# Why one gate bias keeps a transistor's current steady on heating

We calculated the drain current $I$ of a model long-channel n-channel transistor in saturation from the square law, $I\propto\mu\,(V_G-V_T)^2$. The parameters are round numbers and describe no particular device. Heating lowers the threshold voltage $V_T$ linearly and the mobility $\mu$ as $T^{-1.5}$, with $\mu$ taken as independent of gate bias $V_G$. From 300 to 400 K, the overdrive $V_G-V_T$ must therefore grow by a factor $(4/3)^{0.75}\approx1.24$ to hold the current.

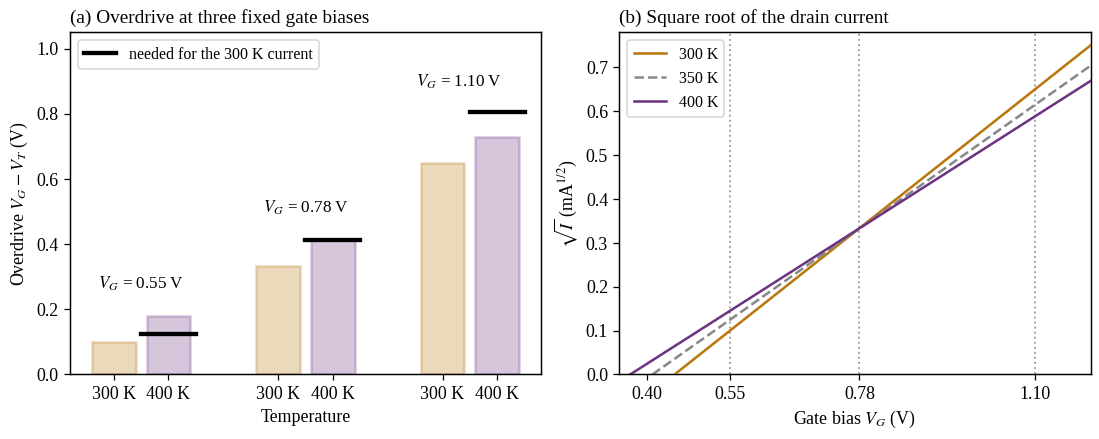

**Figure 1. Threshold gain against mobility loss.** (a) Overdrive at 300 K (tan) and 400 K (purple) for three gate biases. Black marks show the overdrive needed at 400 K to reproduce the 300 K current at the same bias. (b) Square root of the drain current against gate bias; dotted lines mark the biases of panel a.

The steady bias exists because heating supplies a fixed voltage, while the mobility loss demands a fixed percentage. In Fig. 1a, the step from tan to purple bar is the same in all three pairs, but the step from tan bar to black mark grows with the bar. A purple bar that overshoots its mark means a current that rises on heating; one that falls short means a current that drops. Dividing the common tan-to-purple step by 0.24 gives the 300 K overdrive at which supply meets demand. Adding the threshold, read at the foot of the orange line in Fig. 1b, leads to the middle dotted line.

There the lines nearly meet, and squaring the height of the crossing gives a current of about 0.11 mA. The balance is close but not perfect: with the bias fixed at 0.783 V, where the temperature slope vanishes at 350 K, the current is 0.46% higher at 300 K and 0.33% higher at 400 K. The steady current is thus a shallow minimum in temperature.